# Cancelling cubic hardening in a symmetric double gap

A tensioned string stiffens when it is pulled sideways, while two side electrodes at equal bias soften it. One moving coordinate suffices to find the bias at which their cubic terms cancel, and to decide whether the centred string is still stable there.

## The one-coordinate model

A rigid, grounded metal plate hangs between two massless string segments, each of length $l$ when the plate is centred. The plate moves sideways by $x$ without rotating. Each segment carries tension $T_0$ at $x=0$ and obeys Hooke's law with axial stiffness $Y/l$, where $Y>T_0$. Its stretched length is $s=\sqrt{l^2+x^2}$.

Fixed electrodes stand at distance $g$ on both sides, each with facing area $A$ and held at voltage $V$ relative to the plate. The gaps are parallel-plate capacitors in vacuum without fringe fields. At fixed voltage, with the work of the sources included, the potential energy is

$$U=2T_0(s-l)+\frac{Y}{l}(s-l)^2-\frac{\varepsilon_0AV^2}{2}\left(\frac1{g-x}+\frac1{g+x}\right).$$

Count the restoring force $R=dU/dx$ as positive when it pushes the plate back from $x>0$. For $|x|<g$,

$$R=2x\left(\frac Yl-\frac{Y-T_0}{s}\right)-\frac{2\varepsilon_0AV^2gx}{(g^2-x^2)^2}.$$

## Expanding the force

Write $R=K_1x+K_3x^3+K_5x^5+\dots$. The string alone contributes

$$k=\frac{2T_0}{l},\qquad k_3=\frac{Y-T_0}{l^3}.$$

With the electrodes included,

$$K_1=k-\frac{2\varepsilon_0AV^2}{g^3},\qquad K_3=k_3-\frac{4\varepsilon_0AV^2}{g^5}.$$

Setting $K_3=0$ gives the cancelling bias

$$\boxed{V_*^2=\frac{k_3g^5}{4\varepsilon_0A}=\frac{(Y-T_0)g^5}{4\varepsilon_0Al^3}}$$

At this bias the other two coefficients are

$$K_1=k-\frac{k_3g^2}{2},\qquad K_5=-\frac{3k_3}{4}\left(\frac{2}{g^2}+\frac1{l^2}\right).$$

The first remaining nonlinearity is therefore quintic and softening.

## Is the centre still stable?

The linear stiffness vanishes at

$$V_c^2=\frac{kg^3}{2\varepsilon_0A},\qquad\text{so}\qquad \frac{V_*^2}{V_c^2}=\frac{k_3g^2}{2k}.$$

Hence $V_*<V_c$ exactly when $k_3g^2<2k$. In terms of the string, this requires

$$T_0>T_{\min}=\frac{Yg^2}{4l^2+g^2}.$$

Under this condition $V_c$ is the pull-in voltage for a slowly raised bias and small disturbances. To see this, use $1/s\ge(1-x^2/2l^2)/l$ and $1/(1-z)^2>1+2z$ for $0<z<1$. At $V=V_c$ and $0<x<g$ they give

$$\frac Rx\le k+k_3x^2-\frac{k}{(1-x^2/g^2)^2}<(k_3g^2-2k)\frac{x^2}{g^2}<0.$$

No equilibrium lies between the centre and the electrode, and the force drives a displaced plate across the gap. Below $V_c$ the centre is a local energy minimum.

If instead $k_3g^2>2k$, then $K_3>0$ at $V_c$. Just above $V_c$ the plate settles at one of two shifted equilibria near the centre, and $V_*$ lies beyond the loss of central stability.

## Numbers for two model strings

Take a model of a silicon nitride string with $l=$ 50 µm, cross-section 0.1 µm², $g=$ 1 µm and $A=$ 100 µm². The assumed Young's modulus is 250 GPa, and $Y$ is this modulus times the cross-section. Strings A and B differ in their assumed tensile stress, which sets $T_0$.

| Quantity | String A | String B |
|---|---:|---:|
| Assumed stress (MPa) | 500 | 10 |
| $k$ (N/m) | 2 | 0.0400 |
| $k_3$ (N/m³) | 2.00 × 10¹¹ | 2.00 × 10¹¹ |
| $V_*$ (V) | 7.51 | 7.51 |
| $V_c$ (V) | 33.6 | 4.75 |
| $k_3g^2/(2k)$ | 0.0499 | 2.50 |
| $K_1$ at $V_*$ (N/m) | 1.90 | −0.0600 |

String A can be biased to $V_*$ while centred; string B cannot. The dividing stress is 25.0 MPa. For string A with a fixed plate mass, the small-amplitude frequency at $V_*$ is 0.975 times its zero-bias value, since frequency varies as $\sqrt{K_1}$.

How much tensile stress does the string need to remain stable at its centre when the cubic terms cancel? The plot shows $V_*$ and $V_c$ against stress for $l=$ 50 µm, $g=$ 1 µm, $A=$ 100 µm², a cross-section of 0.1 µm² and a Young's modulus of 250 GPa. While $V_*$ hardly changes, $V_c$ rises with stress and crosses it at 25.0 MPa, so only to the right of the crossing is the centre stable at $V_*$.

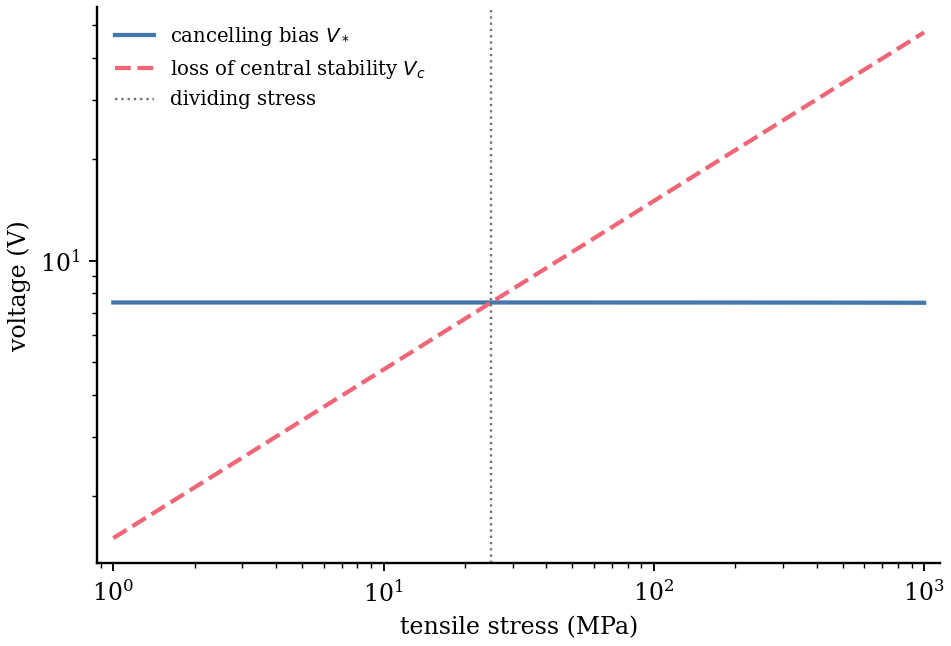

## Comparison with the general statement

Now replace the string by any spring with restoring force $kx+k_3x^3+O(x^5)$, where $k,k_3>0$. The electrode terms are unchanged, so the same $V_*$ cancels the cubic stiffness, and the centre is linearly stable there exactly when $k_3g^2<2k$.

The string model covers every such pair of coefficients. For any chosen $l$, set

$$T_0=\frac{kl}{2},\qquad Y=k_3l^3+\frac{kl}{2}.$$

The model thus reproduces the general cancellation and stability condition without approximation. Details of the spring enter first through $K_5$: a spring with quintic coefficient $k_5$ has $K_5=k_5-3k_3/(2g^2)$ at $V_*$, and the string has $k_5=-3k_3/(4l^2)$.